\section{The free-site assumption in the square-root permeation law}

\subsection{The law and its premises}

Hydrogen ions are discharged on one face of a steel lead-frame strip during acid tin plating. The region considered is free of tin and wide compared with the strip thickness $L$, so that diffusion through the strip is one-dimensional. The opposite face is held at zero hydrogen concentration. All current densities are counted positive, and the state is steady.

Let $\theta$ be the fraction of surface sites occupied by adsorbed hydrogen. Adsorbed atoms leave the surface in two ways: by recombining in pairs (the Tafel step) or by entering the steel. The reverse of the Tafel step is left out. The rate constant $k_r$ counts hydrogen atoms, not molecules, so that $k_r\theta^2$ atoms, in moles, recombine per unit area and time. Each atom was discharged by one electron, which gives the recombination current density
\begin{equation}
i_r = F k_r \theta^2 .
\label{eq:tafel}
\end{equation}
With tin deposition and hydrogen discharge as the two electrode reactions, $i_r$ is the total current density less the part that deposits tin and the part $i_p$ that permeates the strip.

In the steel, with a constant diffusion coefficient $D$ and a concentration $c_0$ just below the entry face, the steady profile is $c(x)=c_0(1-x/L)$. Fick's first law then gives
\begin{equation}
i_p = \frac{F D c_0}{L} .
\label{eq:fick}
\end{equation}
If entry equilibrium is written as $c_0=k_e\theta$, eliminating $\theta$ gives the square-root law
\begin{equation}
i_p^{(0)} = \frac{F D k_e}{L}\left(\frac{i_r}{F k_r}\right)^{1/2} .
\label{eq:law}
\end{equation}

\subsection{Where low coverage enters}

An adsorbed atom enters the steel at the rate $k_a\theta$ per unit area, provided that the interior sites are almost all empty. An atom returning to the surface needs a free surface site, so the return rate is $k_d c_0(1-\theta)$. Here $k_a$ and $k_d$ are taken as independent of coverage. In the steady state the difference of the two rates equals the diffusion flux:
\begin{equation}
k_a\theta-k_d c_0(1-\theta)=\frac{D c_0}{L} .
\label{eq:balance}
\end{equation}
Solving for $c_0$ and writing $k_e=k_a/k_d$,
\begin{equation}
c_0=\frac{k_e\theta}{1-\theta+D/(L k_d)} .
\label{eq:c0finite}
\end{equation}
Entry equilibrium is the limit $D/(L k_d)\to 0$ at fixed $k_e$ and fixed $\theta<1$:
\begin{equation}
c_0=\frac{k_e\theta}{1-\theta} .
\label{eq:c0}
\end{equation}
The low-coverage assumption replaces $1-\theta$ by 1 in this expression. It is separate from entry equilibrium, which is retained below. Equation~(\ref{eq:tafel}) needs no such replacement, because recombination consumes occupied sites and requires no free ones.

\subsection{The first correction}

Define
\begin{equation}
s=\left(\frac{i_r}{F k_r}\right)^{1/2},\qquad
G=\frac{F D k_e}{L} .
\label{eq:defs}
\end{equation}
Equation~(\ref{eq:tafel}) gives $\theta=s$. Inserting this in (\ref{eq:c0}) and (\ref{eq:fick}) yields the permeation current without the low-coverage assumption,
\begin{equation}
i_p=G\,\frac{s}{1-s}=G\left(s+s^2+s^3+\cdots\right),\qquad 0<s<1 .
\label{eq:full}
\end{equation}
The first term is the square-root law. Keeping the second term as well gives
\begin{equation}
i_p^{(1)}=\frac{F D k_e}{L}\left(\frac{i_r}{F k_r}\right)^{1/2}
+\frac{D k_e}{L k_r}\,i_r .
\label{eq:first}
\end{equation}
The first correction is therefore positive and linear in the recombination current. Blocked surface sites slow the return of hydrogen from the steel, and a higher $c_0$ is needed to balance entry.

The errors follow from $i_p^{(0)}=Gs$ and $i_p^{(1)}=Gs(1+s)$:
\begin{equation}
\frac{i_p-i_p^{(0)}}{i_p}=s,\qquad
\frac{i_p-i_p^{(1)}}{i_p}=s^2 .
\label{eq:errors}
\end{equation}
The square-root law falls short of (\ref{eq:full}) by a fraction equal to the coverage, and the corrected law by the square of the coverage. Neither fraction contains $D$, $L$ or $k_e$.

The correction also changes the slope of a double-logarithmic plot. Since $s$ varies as $i_r^{1/2}$,
\begin{equation}
\frac{d\ln i_p}{d\ln i_r}=\frac{1}{2(1-s)} ,
\label{eq:slope}
\end{equation}
which exceeds $1/2$ at every nonzero coverage below 1.

\subsection{Size of the correction for the strip}

The strip is 0.15 mm thick. The model uses the assumed parameters $D=100$ $\mu$m$^2$\,s$^{-1}$, $k_e=10$ mol\,m$^{-3}$ and $k_r=0.005$ mol\,m$^{-2}$\,s$^{-1}$. They give $F k_r=482$ A\,m$^{-2}$ and $G=643$ mA\,m$^{-2}$. At an assumed recombination current density of 10 A\,m$^{-2}$ the coverage is
\begin{equation}
\theta=s=0.144 .
\end{equation}
The square-root law gives 92.6 mA\,m$^{-2}$. The linear term adds 13.3 mA\,m$^{-2}$, or 14.4\,\% of the square-root value. The sum is 106 mA\,m$^{-2}$, compared with 108 mA\,m$^{-2}$ from (\ref{eq:full}). The remaining shortfall is 2.07\,\%, and the local logarithmic slope is 0.584 instead of $1/2$.

The square-root law and the corrected law are compared with the full expression (\ref{eq:full}) in a double-logarithmic plot against $i_r$, with $L=0.15$ mm, $D=100$ $\mu$m$^2$\,s$^{-1}$, $k_e=10$ mol\,m$^{-3}$ and $k_r=0.005$ mol\,m$^{-2}$\,s$^{-1}$ held fixed. The three curves nearly coincide at low recombination current. As $i_r$ grows, the full expression bends upward from the straight line of the square-root law, and the corrected law follows it further before it too falls short.

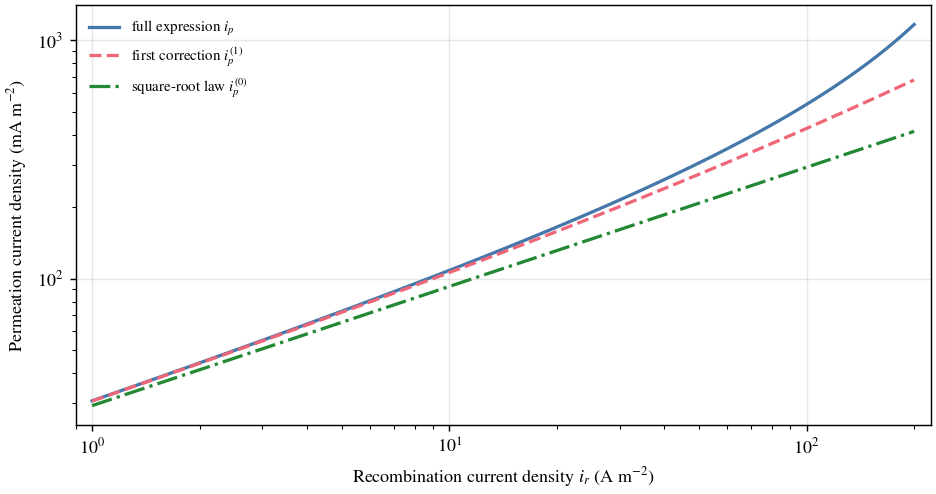

The following table repeats the calculation with a lower and a higher assumed recombination current density. The current densities $i_r$ are in A\,m$^{-2}$ and the permeation current densities in mA\,m$^{-2}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$i_r$ & $\theta$ & $i_p^{(0)}$ & $i_p^{(1)}$ & $i_p$ \\
\hline
1 & 0.0455 & 29.3 & 30.6 & 30.7 \\
10 & 0.144 & 92.6 & 106 & 108 \\
40 & 0.288 & 185 & 239 & 260 \\
\hline
\end{tabular}
\end{center}

A permitted shortfall $\varepsilon$ of the square-root law sets a limit on the recombination current. From (\ref{eq:errors}), $s\leq\varepsilon$, or
\begin{equation}
i_r\leq \varepsilon^2 F k_r .
\label{eq:limit}
\end{equation}
For $\varepsilon=5\,\%$ the model strip must stay at or below 1.21 A\,m$^{-2}$. Halving the permitted error lowers this limit by a factor of 4.

\subsection{What the correction reveals}

The square-root law cannot separate $k_e$ from $k_r$: multiplying $k_e$ by a factor $\lambda$ and $k_r$ by $\lambda^2$ leaves (\ref{eq:law}) unchanged. The full expression removes this ambiguity. Dividing $i_r^{1/2}$ by (\ref{eq:full}) gives
\begin{equation}
\frac{i_r^{1/2}}{i_p}=\frac{(F k_r)^{1/2}-i_r^{1/2}}{G} .
\label{eq:line}
\end{equation}
Plotted against $i_r^{1/2}$, the left-hand side is a straight line of slope $-1/G$. Its extrapolation to zero meets the horizontal axis at $(F k_r)^{1/2}$. The axis crossing thus gives $k_r$, and the slope gives $k_e$ when $D$ and $L$ are known. In the square-root law the same plot is a horizontal line, so under the stated premises its downward tilt is due to blocked sites.